# Pair hopping and light Peierls bipolarons

## Model and conventions

A stack of planar molecules is modelled as a ring of $L$ sites with spacing $a$. Each molecule carries one orbital and one vibrational mode. The mode coordinate is $x_i=b_i+b_i^\dagger$, and the difference $x_{i+1}-x_i$ modulates the transfer integral between neighbours:

$$
H=H_{\rm el}+\Omega\sum_i b_i^\dagger b_i+G\sum_i K_i\,(x_{i+1}-x_i),
$$

$$
H_{\rm el}=-t\sum_i K_i+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad
K_i=\sum_\sigma\left(c^\dagger_{i+1,\sigma}c_{i\sigma}+c^\dagger_{i\sigma}c_{i+1,\sigma}\right).
$$

Here $\Omega$ is the phonon energy ($\hbar$ included), and $t$, $U$ and $G$ are energies with $t,U\ge 0$. Wave numbers $k$ and $Q$ are in units of $1/a$. The carriers are called electrons; for holes the same formulas hold with hole operators. Define

$$
J=\frac{G^2}{\Omega},\qquad D_i=K_{i-1}-K_i .
$$

The antiadiabatic limit means $\Omega\to\infty$ at fixed $J$, $t$, $U$, $L$ and electron number. Afterwards $L\to\infty$.

## Statement

**1. Effective Hamiltonian.** In the antiadiabatic limit, order by order in perturbation theory, the phonon vacuum carries

$$
H_{\rm eff}=H_{\rm el}-J\sum_i\left(K_{i-1}-K_i\right)^2 .
$$

**2. One electron.** The phonon part gives a polaron shift $-4J$ and a second-neighbour hopping amplitude $+J$, so that

$$
\varepsilon(k)=-4J-2t\cos k+2J\cos 2k .
$$

**3. Two electrons of opposite spin.** The phonon-mediated interaction moves an on-site pair to a neighbouring site with amplitude $-4J$. Every one of its processes moves both electrons, so it has no diagonal element in the basis of spin-resolved site occupations.

**4. Binding.** For $t=0$ and $0\le U<20J$ there is a singlet bound state at total wave number $Q=0$. Its binding energy relative to two free polarons is

$$
\Delta_0=\frac{2J(1-w)^2}{w},\qquad
w=\frac{1}{14}\left[\frac{U}{2J}-4+\sqrt{\left(\frac{U}{2J}-4\right)^2+28}\,\right].
$$

For $0<t\le 4J$ a singlet bound state still exists whenever $\Delta_0>t^2/(2J)$, and its binding energy obeys $\Delta\ge\Delta_0-t^2/(2J)$.

**5. Mass.** For $t=0$ the bound state of part 4 has at $Q=0$ the effective mass

$$
m_B=\frac{\hbar^2}{\kappa Ja^2},\qquad \kappa=8+\frac{16\,w\,(w^2-4w+1)}{1+7w^2},
$$

while one polaron has $m_P=\hbar^2/(8Ja^2)$. Throughout $0\le U<20J$ the pair at $Q=0$ is lighter than two polarons, $m_B<2m_P$. For $U<16(2-\sqrt3)J$ it is lighter than a single polaron.

At $t=U=0$ these formulas give $\Delta_0/J=$ 7.01 and $m_B/m_P=$ 0.921. Since $\kappa$ is then a pure number, $m_B\propto\Omega/G^2$: the mass falls as a power of the coupling and contains no exponential factor.

The pair grows heavier as the repulsion increases: it is lighter than one polaron up to $U/J=$ 4.29, and its mass approaches that of two polarons at the end of the binding range. The curve is $m_B/m_P$ from part 5 as a function of $U/J$, with $t=0$ and $Q=0$ held fixed.

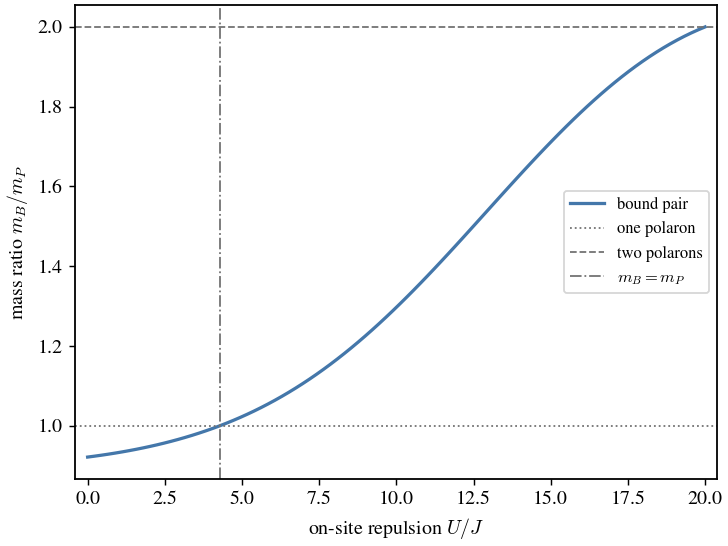

## Proof

### Step 1: elimination of the phonons

Relabelling the sum on the ring gives

$$
G\sum_iK_i(x_{i+1}-x_i)=G\sum_i x_i\,(K_{i-1}-K_i)=G\sum_i x_iD_i .
$$

Take $\Omega\sum_i b_i^\dagger b_i$ as the unperturbed Hamiltonian. Its lowest level is the phonon vacuum times all electronic states, and all excited levels are integer multiples of $\Omega$.

In degenerate perturbation theory, a term with $2m$ factors of the coupling and $n$ factors of $H_{\rm el}$ has $2m+n-1$ powers of $\Omega$ in its denominators. Odd powers of the coupling vanish, because each factor changes the phonon number by one and the process must return to the vacuum. With $G^2=J\Omega$ the term scales as

$$
\frac{(J\Omega)^m}{\Omega^{2m+n-1}}=J^m\,\Omega^{1-m-n}.
$$

For $m\ge1$ it survives the limit only if $m=1$ and $n=0$. For $m=0$ the first order gives $H_{\rm el}$ itself. Higher orders with $m=0$ vanish because $H_{\rm el}$ does not create phonons. The surviving second-order term is

$$
-\frac{G^2}{\Omega}\sum_{ij}\langle0|x_ix_j|0\rangle D_iD_j=-J\sum_iD_i^2,
$$

since $\langle0|x_ix_j|0\rangle=\delta_{ij}$. This proves part 1.

### Step 2: one electron

Let $|m\rangle$ be the state with the electron on site $m$. From the definition of $K_i$,

$$
D_i|i\rangle=|i-1\rangle-|i+1\rangle,\qquad D_i|i-1\rangle=|i\rangle,\qquad D_i|i+1\rangle=-|i\rangle,
$$

and $D_i$ annihilates every other site state. Only $D_m$ and $D_{m\pm1}$ act on $|m\rangle$. Applying each twice gives

$$
D_m^2|m\rangle=2|m\rangle,\qquad D_{m\pm1}^2|m\rangle=|m\rangle-|m\pm2\rangle .
$$

Hence $\sum_iD_i^2|m\rangle=4|m\rangle-|m+2\rangle-|m-2\rangle$. Multiplication by $-J$ gives the shift $-4J$ and the hopping $+J$. A plane wave then yields $\varepsilon(k)$, which proves part 2.

Completing the square in $\cos k$,

$$
\varepsilon(k)=-6J-\frac{t^2}{4J}+4J\left(\cos k-\frac{t}{4J}\right)^2 .
$$

For $t\le4J$ the minimum is therefore $-6J-t^2/(4J)$, at $\cos k=t/(4J)$. For $t<4J$ the curvature there is

$$
\varepsilon''=2t\cos k-8J\cos2k=8J-\frac{t^2}{2J},
$$

so at $t=0$ the polaron mass is $\hbar^2/(8Ja^2)$.

### Step 3: the interaction

Write $|m,n\rangle=c^\dagger_{m\uparrow}c^\dagger_{n\downarrow}|{\rm vac}\rangle$. Singlets are symmetric under $m\leftrightarrow n$. Splitting by spin, $D_i=D_{i\uparrow}+D_{i\downarrow}$, and the two parts commute. Therefore

$$
-J\sum_iD_i^2=-J\sum_i\left(D_{i\uparrow}^2+D_{i\downarrow}^2\right)+V,\qquad V=-2J\sum_iD_{i\uparrow}D_{i\downarrow}.
$$

The first sum contains the one-electron terms of Step 2. The rules for $D_i$ give the action of $V$:

$$
\begin{aligned}
V|m,m\rangle&=-4J\left(|m+1,m+1\rangle+|m-1,m-1\rangle\right)+2J\left(|m-1,m+1\rangle+|m+1,m-1\rangle\right),\\
V|m,m+1\rangle&=-4J|m+1,m\rangle+2J\left(|m-1,m\rangle+|m+1,m+2\rangle\right),\\
V|m,m+2\rangle&=2J|m+1,m+1\rangle .
\end{aligned}
$$

Exchanging the two entries gives the mirrored cases, and $V$ vanishes at larger separations. The first line contains the pair hopping $-4J$. Each $D_{i\sigma}$ moves its electron, so $V$ has no diagonal element. This proves part 3.

### Step 4: the relative chain

For total wave number $Q$ use the states

$$
|Q,r\rangle=L^{-1/2}\sum_m e^{iQ(m+r/2)}|m,m+r\rangle,\qquad c=\cos Q .
$$

Measured from the sum $-8J$ of the two polaron shifts, $H_{\rm eff}$ acts on a chain of sites $r$ as follows.

| Element | One-electron part | From $V$ and $U$ |
|---|---|---|
| $r\leftrightarrow r\pm1$ | $-2t\cos(Q/2)$ | 0 |
| $r\leftrightarrow r\pm2$ | $2Jc$ | $2J$ for $0\leftrightarrow\pm2$; $-4J$ for $-1\leftrightarrow1$ |
| $r=0$, diagonal | 0 | $U-8Jc$ |
| $r=\pm1$, diagonal | 0 | $4Jc$ |

At $t=0$, even and odd $r$ decouple. In the even sector let $\phi_n$ be the amplitude at $r=2n$, with $\phi_{-n}=\phi_n$; this is a singlet. For $c\neq0$ set $\phi_n=Az^n$ for $n\ge1$ with $|z|<1$. The equations for $n\ge2$ require

$$
E=2Jc\left(z+\frac1z\right).
$$

The equation at $n=1$ is $E\phi_1=2J(1+c)\phi_0+2Jc\,\phi_2$, which gives $\phi_0=cA/(1+c)$. The equation at $n=0$ is

$$
(E-U+8Jc)\,\phi_0=4J(1+c)\,\phi_1 .
$$

With $y=z/c$ and $u=U/J$ it becomes

$$
\frac EJ=u-8c+4(1+c)^2y .
$$

Equating the two expressions for $E$ and multiplying by $y/2$ gives

$$
(c^2+4c+2)\,y^2+\left(\frac u2-4c\right)y-1=0 .
$$

A state below the continuum needs $E<0$, hence $y<0$. The product of the roots is negative near $c=1$, so one root qualifies.

### Step 5: binding energy

At $Q=0$ put $c=1$ and $y=z=-w$. The quadratic becomes

$$
7w^2-\left(\frac u2-4\right)w-1=0,
$$

whose positive root is the $w$ of part 4. The left side equals $-1$ at $w=0$ and $10-u/2$ at $w=1$. The positive root therefore lies below 1, and the state is normalisable, exactly when $U<20J$.

At $t=0$ the two-polaron continuum starts at $-4J$ on this energy scale. The bound state lies at $-2J(w+1/w)$. The difference is

$$
\Delta_0=2J\left(w+\frac1w\right)-4J=\frac{2J(1-w)^2}{w}.
$$

Now let $0<t\le4J$. The bound state found at $t=0$ occupies even $r$, and the $t$ terms change $r$ by one, so their expectation value in this state is zero. By the variational principle the lowest singlet energy at $Q=0$ is at most its value at $t=0$.

The continuum edge at $Q=0$ follows from Step 2 as $-4J-t^2/(2J)$ on the same scale. The interaction has finite rank on the relative chain, so by Weyl's theorem it leaves the continuum in place. Any energy below the edge thus belongs to a bound state, and $\Delta\ge\Delta_0-t^2/(2J)$. This completes part 4.

### Step 6: mass

Near $Q=0$, $c=1-Q^2/2+\dots$, so

$$
E(Q)=E(0)+\tfrac12\kappa JQ^2+\dots,\qquad \kappa=-\frac1J\frac{dE}{dc}\bigg|_{c=1}=8+16w-16y',
$$

with $y'=dy/dc$ at $c=1$. Differentiating the quadratic for $y$ at $c=1$ gives

$$
6w^2+4w+\left(-14w+\frac u2-4\right)y'=0 .
$$

The equation for $w$ supplies $u/2-4=7w-1/w$, so

$$
y'=\frac{6w^2+4w}{7w+1/w}=\frac{w^2(6w+4)}{1+7w^2}.
$$

Insertion yields the $\kappa$ of part 5.

The condition $m_B<2m_P$ is $\kappa>4$. Direct algebra gives

$$
\kappa-4=\frac{4(1-w)(1+5w-4w^2)}{1+7w^2}.
$$

For $0<w<1$ both brackets are positive, because $5w-4w^2=w(5-4w)>0$. Hence $\kappa>4$.

The condition $m_B<m_P$ is $\kappa>8$, that is $w^2-4w+1>0$. On $0<w<1$ this means $w<2-\sqrt3$. The relation $u=8+14w-2/w$ increases with $w$, and at $w=2-\sqrt3$ it gives $u=16(2-\sqrt3)$. This completes part 5. $\blacksquare$

## Numerical illustration: a model chain with weak repulsion

Consider a model chain with these assumed parameters: phonon energy $\Omega=$ 200 meV, nonlocal coupling $G=$ 40 meV, transfer integral $t=$ 5 meV, on-site repulsion $U=$ 20 meV and spacing $a=$ 0.7 nm. The repulsion is chosen to satisfy the condition $U<20J$ of part 4. The results below belong to $H_{\rm eff}$ with these parameters, not to a particular material.

The energy scale is $J=G^2/\Omega=$ 8.00 meV. The polaron shift is then −32.0 meV, and the pair-hopping amplitude has the same value.

With $U/J=$ 2.50 the root is $w=$ 0.230, and

$$
\Delta_0=\frac{2J(1-w)^2}{w}
$$

equals 41.4 meV. The transfer integral can lower this by at most $t^2/(2J)=$ 1.56 meV, which guarantees the pair at $Q=0$ a binding energy of at least 39.8 meV.

Diagonalising the relative chain of Step 4 at $Q=0$ and this $t$, cut at $|r|\le$ 40, gives $\Delta=$ 40.7 meV, in accord with the bound.

The same diagonalisation at $Q=0$ and $Q=$ 0.02 gives the curvature of the pair energy through $2[E(Q)-E(0)]/Q^2$. The resulting pair mass at $Q=0$ is $m_B=$ 2.34 electron masses. One polaron has

$$
m_P=\frac{\hbar^2}{\left[8J-t^2/(2J)\right]a^2},
$$

which equals 2.49 electron masses. The ratio $m_B/m_P$ is 0.938: in this model chain the bound pair at $Q=0$ has a smaller effective mass than one polaron.

The pair at $Q=0$ is not the lowest two-electron state of this chain. On the energy scale of Step 4 it lies at −74.3 meV, while the relative chain at $Q=\pi$ has a level at −83.2 meV.